# Margin notes on the line-removal estimator and the worm normalisation

**1. At the Hamiltonian: premises and signs.**

Set $\hbar=k_B=1$ and keep the inverse temperature $\beta$ finite. The impurity has $F$ fermionic flavours $a$ (orbital and spin), and its Hamiltonian $H_{\rm loc}$ conserves the total particle number. It is coupled to a non-interacting bath:

$$H=H_{\rm loc}+\sum_\nu\epsilon_\nu c_\nu^\dagger c_\nu+\sum_{\nu,a}V_{\nu a}\,(c_\nu^\dagger d_a+d_a^\dagger c_\nu).$$

All matrix elements are taken to be real, so that the weights below are real. The hybridisation function is

$$\Delta_{ba}(\tau)=-\sum_\nu V_{\nu b}V_{\nu a}\frac{e^{-\epsilon_\nu\tau}}{1+e^{-\beta\epsilon_\nu}},\qquad 0<\tau<\beta, \tag{1}$$

continued by $\Delta(\tau-\beta)=-\Delta(\tau)$. We take $\sum_\nu V_{\nu a}^2$ to be finite, so that $|\Delta_{ba}|$ has a bound $\Delta_{\max}$.

Write $x=(a,\tau)$ for the label of an annihilator and $y=(b,\tau')$ for that of a creator, with $\int dx=\sum_a\int_0^\beta d\tau$ and $\Delta(y,x)=\Delta_{ba}(\tau'-\tau)$. With $\mathcal T$ denoting fermionic time ordering, the functions to be measured are

$$g_n=\langle\mathcal T\,d(x_1)d^\dagger(y_1)\cdots d(x_n)d^\dagger(y_n)\rangle,\qquad n=1,2, \tag{2}$$

and the Green function is $G_{ab}(\tau-\tau')=-g_1(x,y)$.

**2. At the determinant: where it comes from and why the series converges.**

Expand in the coupling, with operators evolving under the uncoupled Hamiltonian. The bath is quadratic, so Wick's theorem applies to it. One contraction gives $-d^\dagger(y)\Delta(y,x)d(x)$, which equals $\Delta(y,x)d(x)d^\dagger(y)$ under $\mathcal T$, and the sum over pairings exponentiates. After division by the partition function of the bath,

$$Z={\rm Tr}\Big[e^{-\beta H_{\rm loc}}\,\mathcal T\exp\int dx\,dy\,\Delta(y,x)\,d(x)d^\dagger(y)\Big]. \tag{3}$$

Order $k$ of the exponential contains $\prod_i\Delta(y_i,x_i)/k!$ times the local trace

$$L_k={\rm Tr}\big[e^{-\beta H_{\rm loc}}\,\mathcal T\,d(x_1)d^\dagger(y_1)\cdots d(x_k)d^\dagger(y_k)\big].$$

Since $L_k$ is antisymmetric in the $x_i$, the product may be replaced by its antisymmetric part, a determinant divided by $k!$. With $C$ standing for the configuration $(k;x_1,y_1,\dots,x_k,y_k)$,

$$Z=\int_Cw,\qquad w=L_k\det D,\qquad D_{ij}=\Delta(y_i,x_j),\qquad\int_C=\sum_k\frac1{(k!)^2}\int\prod_{i=1}^kdx_i\,dy_i. \tag{4}$$

Each $d_a$ has norm one, so $|L_k|\le2^Fe^{-\beta E_{\min}}$, where $E_{\min}$ is the lowest level of $H_{\rm loc}$. Hadamard's inequality gives $|\det D|\le k^{k/2}\Delta_{\max}^k$. Order $k$ of $\bar Z=\int_C|w|$ is therefore at most

$$2^Fe^{-\beta E_{\min}}\,(F^2\beta^2\Delta_{\max})^k\,\frac{k^{k/2}}{(k!)^2},$$

which is summable for every $\Delta_{\max}$. The series may be differentiated term by term, and $\bar Z\to Z_{\rm loc}={\rm Tr}\,e^{-\beta H_{\rm loc}}$ as $\Delta\to0$.

Configurations are drawn with probability $|w|/\bar Z$. The average over them is written $\langle\cdot\rangle_Z$, and $s$ is the sign of the weight, so that $\langle s\rangle_Z=Z/\bar Z$.

**3. At the derivative: what is varied.**

Treat $\Delta(y,x)$ in (3) as a kernel whose entries are all independent, including those that vanish in the model. Each derivative brings down a pair $d(x)d^\dagger(y)$, and such pairs commute under $\mathcal T$. Hence

$$G_{ab}(\tau-\tau')=-\frac{\delta\ln Z}{\delta\Delta_{ba}(\tau',\tau)},\qquad g_2=\frac1Z\frac{\delta^2Z}{\delta\Delta(y_1,x_1)\,\delta\Delta(y_2,x_2)}. \tag{5}$$

In (4) the kernel enters through $D$. Put $M=D^{-1}$. Jacobi's formula, followed by $\partial M_{ji}/\partial D_{i'j'}=-M_{ji'}M_{j'i}$, gives

$$\frac{\partial\det D}{\partial D_{ij}}=M_{ji}\det D,\qquad\frac{\partial^2\det D}{\partial D_{i_1j_1}\partial D_{i_2j_2}}=(M_{j_1i_1}M_{j_2i_2}-M_{j_1i_2}M_{j_2i_1})\det D. \tag{6}$$

Up to a sign, the left sides are determinants with one or two rows and columns deleted. This is line removal: hybridisation lines are taken away while their operators stay in $L_k$. The left sides are polynomials and exist for every $D$. The right sides require $\det D\ne0$; we call such configurations regular.

**4. At the factor $1/\beta$: one time is redundant.**

Fix the flavours in (2) and call its times $\theta_1,\dots,\theta_{2n}$, in the order written. Define $u_r=(\theta_r-\theta_{2n})\bmod\beta$ for $r<2n$, and let $\zeta$ be $-1$ to the power of the number of negative differences $\theta_r-\theta_{2n}$. Translation invariance and antiperiodicity give $g_n(\theta)=\zeta g_n(u)$, where the last time in $g_n(u)$ is zero.

For a bin $B$ of volume $|B|$ in $u$, set $f(\theta)=\zeta/|B|$ if $u\in B$ and $f=0$ otherwise. The change from $\theta$ to $(u,\theta_{2n})$ has unit Jacobian, and the integral over $\theta_{2n}$ yields $\beta$. The bin average is thus

$$g_B=\frac1{|B|}\int_Bg_n(u)\,du=\frac1\beta\int d^{2n}\theta\,f(\theta)\,g_n(\theta). \tag{7}$$

Insert (5) and (6) into (7). A regular configuration contributes $wX/Z$, where

$$X=\frac1\beta\sum f\,M_{ji}\quad(n=1),\qquad X=\frac1\beta\sum f\,(M_{j_1i_1}M_{j_2i_2}-M_{j_1i_2}M_{j_2i_1})\quad(n=2). \tag{8}$$

The sums run over the operators of $C$ that have the prescribed flavours, and $f$ is evaluated at their times. The line-removal estimate is $\bar g=\langle sX\rangle_Z/\langle s\rangle_Z$. For $n=1$ and a shrinking bin it reads

$$G^{\rm line}_{ab}(\tau)=-\frac1{\beta\langle s\rangle_Z}\Big\langle s\sum_{ij}M_{ji}\,\delta_{aa_j}\delta_{bb_i}\,\delta^-(\tau-\tau_j+\tau_i')\Big\rangle_Z, \tag{9}$$

with the antiperiodic delta function $\delta^-(\tau)=\sum_l(-1)^l\delta(\tau-l\beta)$.

**5. At the division by $\det D$: the missing terms.**

The derivative (5) also receives contributions from configurations that are not regular. Writing $\partial^n\det D$ for the left sides of (6),

$$g_B=\bar g+R,\qquad R=\frac1{\beta Z}\int_{C:\,\det D=0}L_k\sum f\,\partial^n\det D. \tag{10}$$

The configurations in $R$ have zero weight and are not drawn, however long the run. They can have non-zero measure because flavours are summed: $\det D$ can vanish for a given set of flavours at all values of the times.

Let $\Delta$ be diagonal in flavour, and sort the rows and columns of $D$ by flavour. There is then one block for each flavour, with its creators as rows and its annihilators as columns. If a block is not square, the rank of $D$ is below $k$ and $\det D=0$. In a regular configuration all blocks are square and $M$ has the same block structure, so $M_{ji}=0$ for $a_j\ne b_i$. Consequently $X$ vanishes identically unless the flavours of the measured annihilators are a permutation of those of the measured creators.

Thus (9) returns zero for $a\ne b$. For two orbitals, (8) likewise returns zero for the spin-flip component

$$K(u_1,u_2,u_3)=\langle\mathcal T\,d_{1\downarrow}(u_1)\,d^\dagger_{1\uparrow}(u_2)\,d_{2\uparrow}(u_3)\,d^\dagger_{2\downarrow}(0)\rangle, \tag{11}$$

whose four flavours are all different. The whole of $K$ lies in $R$. The zero of the estimator follows from the structure of $\Delta$, whereas $H_{\rm loc}$ need not conserve the occupation of each flavour; note 11 gives a case with $K\ne0$.

**6. At the limit $\Delta\to0$: the variance.**

Replace $\Delta$ by $\lambda\Delta$ with $\lambda>0$. At order $k$ the weight scales as $\lambda^k$. The matrix $M$ scales as $1/\lambda$, so $X$ scales as $\lambda^{-n}$, and $X=0$ for $k<n$.

Take $N$ independent samples. Linearising the ratio $\sum sX/\sum s$ about its limit and using $s^2=1$ gives an asymptotic variance $v/N$, with

$$v=\frac{\langle(X-\bar g)^2\rangle_Z}{\langle s\rangle_Z^2}\ \ge\ \langle X^2\rangle_Z-\langle|X|\rangle_Z^2.$$

The inequality holds because $|\langle s\rangle_Z|\le1$ and because a mean square deviation is smallest about the mean. Order $k$ of $\langle|X|\rangle_Z$ carries $\lambda^{k-n}$ with $k\ge n$, and the bounds of note 2 apply to the reduced determinants, so this average stays bounded as $\lambda\to0$.

Every order contributes non-negatively to $\langle X^2\rangle_Z$. Keeping the order $k=n$ gives

$$v\ \ge\ \frac{A}{\bar Z}\,\lambda^{-n}-O(1),\qquad A=\int_{C:\,k=n,\ \det D\ne0}|w|X^2\,\Big|_{\lambda=1}. \tag{12}$$

If regular configurations of order $n$ contribute to $g_B$, then $A>0$. The variance then grows at least as $1/\lambda$ for one-particle functions and as $1/\lambda^2$ for two-particle functions.

The atomic value of $g_B$ comes from order $k=n$, where the derivatives (6) equal $\pm1$ whatever $\Delta$ is. A non-zero atomic contribution is therefore either lost in $R$ or carried by events of probability $O(\lambda^n)$ and size $O(\lambda^{-n})$. At fixed $N$, the probability of drawing any configuration with $k\ge n$ tends to zero with $\lambda$, and the estimate is then zero.

**7. At $Z+\eta Z_G$: what the added configurations are.**

Put the $2n$ operators of (2) directly into the trace (3) and repeat the expansion. They join the local trace and do not enter the determinant:

$$Z\,g_n(\theta)=\int_Cw_G,\qquad w_G=L_{k+n}(\theta,C)\,\det D(C). \tag{13}$$

These operators are the worm. No inverse matrix has been used, so (13) has no remainder like $R$.

Let $u$ range over a domain $\Omega$ that contains the bins of interest. The worm times then fill a volume $\beta|\Omega|$, which is $\beta^{2n}$ if they are unrestricted. Over this volume define

$$Z_G=\int d^{2n}\theta\int_Cw_G,\qquad\bar Z_G=\int d^{2n}\theta\int_C|w_G|.$$

Sampling $Z+\eta Z_G$ means drawing ordinary configurations with probability $|w|/W$ and worm configurations with probability $\eta|w_G|/W$, where $W=\bar Z+\eta\bar Z_G$. The sign $s$ of $w$ or $w_G$ is recorded. The constant $\eta>0$ is fixed during the run and has the dimension of energy to the power $2n$.

**8. At the acceptance ratio: why $\Delta$ drops out.**

Attempt a worm insertion with probability $\pi_{\rm in}$, drawing its times uniformly, and a worm removal with probability $\pi_{\rm out}$. Detailed balance for the acceptance probabilities $\alpha$ requires

$$|w|\,\frac{\pi_{\rm in}}{\beta|\Omega|}\,\alpha_{\rm in}=\eta|w_G|\,\pi_{\rm out}\,\alpha_{\rm out}.$$

Both weights contain the same determinant. The condition is met by $\alpha_{\rm in}=\min(1,r)$ and $\alpha_{\rm out}=\min(1,1/r)$, with

$$r=\eta\,\beta|\Omega|\,\frac{\pi_{\rm out}}{\pi_{\rm in}}\left|\frac{L_{k+n}}{L_k}\right|. \tag{14}$$

A configuration with $L_k=0$ and $L_{k+n}\ne0$ cannot be reached by this insertion, so it needs other moves, such as adding lines while the worm is present. We take as a premise that the full set of moves obeys detailed balance and is ergodic on the configurations of non-zero weight in both sectors.

**9. At the normalisation: two counts, one unknown.**

Of $N$ steps, let $N_Z$ be spent without the worm and $N_G$ with it, a rejected move counting as a repeated step. Write $\langle\cdot\rangle_G$ for the average over the worm steps. The ergodic theorem, with (13) and (7), gives for $N\to\infty$

$$\frac{N_Z\langle s\rangle_Z}{N}\to\frac ZW,\qquad\frac{N_G\langle sf\rangle_G}{N}\to\frac\eta W\int d^{2n}\theta\,f\int_Cw_G=\frac{\eta\beta Z}{W}\,g_B.$$

The unknown $Z/W$ cancels in the quotient:

$$\boxed{\,g_B=\frac{N_G}{\eta\,\beta\,N_Z\,\langle s\rangle_Z}\,\langle sf\rangle_G\,} \tag{15}$$

For $n=1$, with the sign of $G=-g_1$ restored,

$$G_{ab}(\tau)=-\frac{N_G}{\eta\,\beta\,N_Z\,\langle s\rangle_Z}\,\big\langle s\,\delta^-(\tau-\theta_1+\theta_2)\big\rangle_G. \tag{16}$$

The average on the right is the signed worm histogram per worm step. The sign in the denominator belongs to the sector without the worm, because it converts $\bar Z$ into $Z$. There is one factor $\beta$ for either value of $n$, because one time is redundant.

Within each sector the normalised distribution does not contain $\eta$, while $N_G/N_Z\to\eta\bar Z_G/\bar Z$. The limit (15) is therefore independent of $\eta$.

**10. At "independent of $\eta$": the error does depend on it.**

Take independent samples again, with $g_B\ne0$, and let $p=\eta\bar Z_G/W$ be the probability of the worm sector. Let $Y=sf$ on worm steps and $S=s$ on the other steps, each being zero elsewhere. The estimate is $\sum Y/(\eta\beta\sum S)$, and its linearised relative error per sample is $Y/\langle Y\rangle-S/\langle S\rangle$, with averages over both sectors. Since $YS=0$ on every step, the cross term in the square vanishes:

$$\frac{v_{\rm worm}}{g_B^2}=\frac{\kappa_G}{p}+\frac{\kappa_Z}{1-p},\qquad\kappa_G=\frac{\langle f^2\rangle_G}{\langle sf\rangle_G^2},\qquad\kappa_Z=\frac1{\langle s\rangle_Z^2}. \tag{17}$$

Setting the derivative with respect to $p$ to zero gives $p/(1-p)=\sqrt{\kappa_G/\kappa_Z}$ and the minimum $(\sqrt{\kappa_G}+\sqrt{\kappa_Z})^2$.

As $\lambda\to0$, both sectors reduce to their terms with $k=0$. If the atomic value of $g_B$ is non-zero, $\kappa_Z$ tends to one, $\kappa_G$ to a finite number, and $p$ to a value strictly between zero and one. The worm variance stays finite in the limit in which (12) diverges.

**11. At the Kanamori interaction: the component that is lost.**

Take two orbitals $m=1,2$ with $U>J>0$. With $S_m^+=d_{m\uparrow}^\dagger d_{m\downarrow}$, $Q_m^\dagger=d_{m\uparrow}^\dagger d_{m\downarrow}^\dagger$ and $\bar\sigma$ the spin opposite to $\sigma$,

$$\begin{aligned}H_{\rm loc}={}&U\sum_mn_{m\uparrow}n_{m\downarrow}+\sum_\sigma\big[(U-2J)n_{1\sigma}n_{2\bar\sigma}+(U-3J)n_{1\sigma}n_{2\sigma}\big]\\&-J(S_1^+S_2^-+S_1^-S_2^+)+J(Q_1^\dagger Q_2+Q_2^\dagger Q_1)-\mu\sum_{m\sigma}n_{m\sigma}+2U-2J.\end{aligned}$$

With one electron in each orbital, the interaction energy is $U-3J$ for the triplet and $U-J$ for the singlet. The two doubly occupied orbitals mix to give $U\pm J$. Three electrons have $3U-5J$, and four have $6U-10J$. At half filling, $\mu=(3U-5J)/2$, the levels are:

| States | Number | Energy |
|---|---|---|
| triplet | 3 | $0$ |
| singlet and antisymmetric pair state | 2 | $2J$ |
| symmetric pair state | 1 | $4J$ |
| one or three electrons | 8 | $E=(U+J)/2$ |
| empty or full | 2 | $2U-2J$ |

Hence $Z_{\rm loc}=3+2e^{-2\beta J}+e^{-4\beta J}+8e^{-\beta E}+2e^{-2\beta(U-J)}$.

Write $|\sigma\sigma'\rangle=d_{1\sigma}^\dagger d_{2\sigma'}^\dagger|0\rangle$ and $|Q_m\rangle=Q_m^\dagger|0\rangle$. The two amplitudes needed are

$$\phi(t)=\langle\downarrow\uparrow|e^{-tH_{\rm loc}}|\uparrow\downarrow\rangle=\tfrac12(1-e^{-2Jt}),\qquad\psi(t)=\langle Q_m|e^{-tH_{\rm loc}}|Q_m\rangle=\tfrac12(e^{-2Jt}+e^{-4Jt}).$$

Evaluate (11) at $\Delta=0$ for $u_1>u_2>u_3>0$, using the intervals $t_0=\beta-u_1$, $t_1=u_1-u_2$, $t_2=u_2-u_3$ and $t_3=u_3$.

If the trace starts from an even particle number, the states during $t_3$ and $t_1$ are odd and have energy $E$. These propagators are numbers, and the operator pairs become $-S_2^-$ and $-S_1^+$. Since $H_{\rm loc}$ conserves the parity of each orbital's occupation, both orbitals must be singly occupied. The start $|\uparrow\uparrow\rangle$ needs a spin flip during $t_2$ and gives $\phi(t_2)$. The start $|\downarrow\uparrow\rangle$ needs one during $t_0$ and gives $\phi(t_0)$.

If the trace starts from an odd particle number, the propagators for $t_0$ and $t_2$ are numbers. The starting state must lack both $2{\downarrow}$ and $1{\downarrow}$, which leaves two paths. With their fermionic signs they are

$$|1{\uparrow}\rangle\to-|\uparrow\downarrow\rangle\to-|\downarrow\uparrow\rangle\to|1{\downarrow}\rangle\to|Q_1\rangle\to-|1{\uparrow}\rangle,$$

$$|2{\uparrow}\rangle\to-|Q_2\rangle\to-|2{\downarrow}\rangle\to-|\uparrow\downarrow\rangle\to-|\downarrow\uparrow\rangle\to-|2{\uparrow}\rangle,$$

and they give $-\phi(t_3)\psi(t_1)$ and $-\psi(t_3)\phi(t_1)$. Altogether,

$$Z_{\rm loc}K=e^{-E(t_1+t_3)}\big[\phi(t_0)+\phi(t_2)\big]-e^{-E(t_0+t_2)}\big[\phi(t_1)\psi(t_3)+\phi(t_3)\psi(t_1)\big]. \tag{18}$$

**12. At the numbers: one bin measured both ways.**

Use $J$ as the unit of energy. The assumed model parameters are $U/J$ = 4 and $\beta J$ = 4. Choose the bin $0<t_1,t_3<h$, $\beta/2-h<t_2<\beta/2$, with $hJ$ = 0.25, so that $|B|=h^3$. Then $Z_{\rm loc}$ = 3.001.

In this bin the first term of (18) is at least $2\phi(\beta/2-2h)e^{-2Eh}$ = 0.272. The subtracted term is at most $e^{-E(\beta-2h)}$ = 1.58 × 10⁻⁴. Thus $K>0$ throughout the bin.

Each exponential in (18) factorises in $t_1,t_2,t_3$. With $q(z)=(1-e^{-zh})/z$, the atomic bin average $K_B$ obeys

$$\begin{aligned}Z_{\rm loc}h^3K_B={}&q(E)^2\big[h-\tfrac12e^{-\beta J}q(-2J)\big]-\tfrac12e^{-\beta J}q(2J)\,q(E-2J)^2\\&-\tfrac12he^{-\beta E}\big[q(-E)-q(2J-E)\big]\big[q(2J-E)+q(4J-E)\big],\end{aligned}$$

which gives $K_B$ = 0.1799 for this model.

*Line removal with diagonal hybridisation.* By note 5 the estimate is zero for every $\lambda$, with zero sample variance, while the true bin average tends to $K_B$ as $\lambda\to0$.

*Line removal with inter-orbital hybridisation.* Assume bath levels at zero energy and a spin-conserving, spin-independent coupling. Equation (1) becomes $\Delta_{ba}=-\Gamma_{ba}/2$ with $\Gamma_{ba}=\sum_\nu V_{\nu b}V_{\nu a}$. Let the inter-orbital element $\Gamma_{12}$ be non-zero, and scale all elements to zero together. A configuration of order two that falls in the bin has $|\det D|=\Gamma_{12}^2/4$ and $|X|=4/(\beta h^3\Gamma_{12}^2)$. To leading order its total probability $P$, and the bound (12), are

$$P=\tfrac14\beta h^3K_B\Gamma_{12}^2,\qquad\frac{v}{K_B^2}\ge\frac{PX^2}{K_B^2}=\frac1P.$$

The product $P|X|$ equals $K_B$, so the mean is recovered. For an assumed $\Gamma_{12}/J^2$ = 0.01, these leading terms are $P$ = 2.81 × 10⁻⁷ and $1/P$ = 3.56 × 10⁶. Halving $\Gamma_{12}$ multiplies the bound by four.

*Worm sampling.* Take $\Omega=B$ and $\lambda\to0$, with either hybridisation. Then $\langle s\rangle_Z=1$, and $sf=1/h^3$ on every worm step, so $\kappa_G=\kappa_Z=1$. The limiting ratio of counts is $N_G/N_Z=\eta\beta h^3K_B$, and (15) and (17) give:

| $\eta/J^4$ | $N_G/N_Z$ | $p$ | $K_B$ from (15) | $v_{\rm worm}/K_B^2$ |
|---|---|---|---|---|
| 10 | 0.112 | 0.101 | 0.1799 | 11.0 |
| 100 | 1.12 | 0.529 | 0.1799 | 4.01 |
| 1000 | 11.2 | 0.918 | 0.1799 | 13.3 |

The ratio of counts is proportional to $\eta$, and the normalised value does not change. The relative variance per independent sample reaches its minimum of 4 at $\eta/J^4$ = 88.9, where the two sectors are visited equally often.

The relative variance $v_{\rm worm}/K_B^2=1/p+1/(1-p)$ and its two terms are plotted against $\eta$ in the limit $\lambda\to0$, for $U/J$ = 4, $\beta J$ = 4 and $hJ$ = 0.25. The variance grows as $1/\eta$ where worm steps are rare, and as $\eta$ where the steps without the worm, which fix the normalisation, are rare. Over the whole range shown it stays far below the leading-order bound $1/P$ = 3.56 × 10⁶ for line removal at $\Gamma_{12}/J^2$ = 0.01.

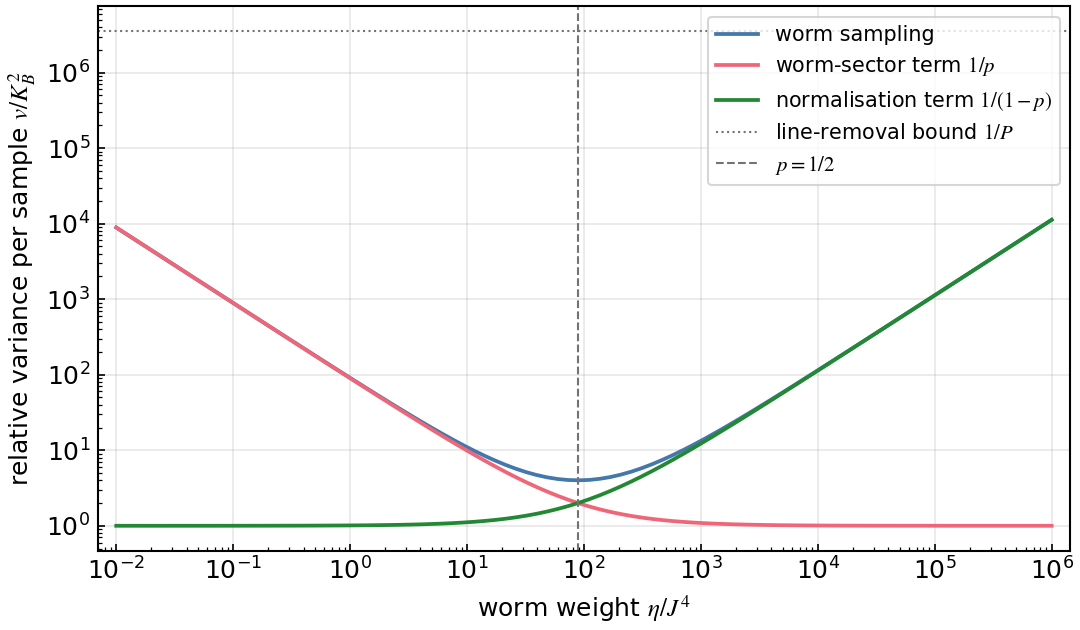

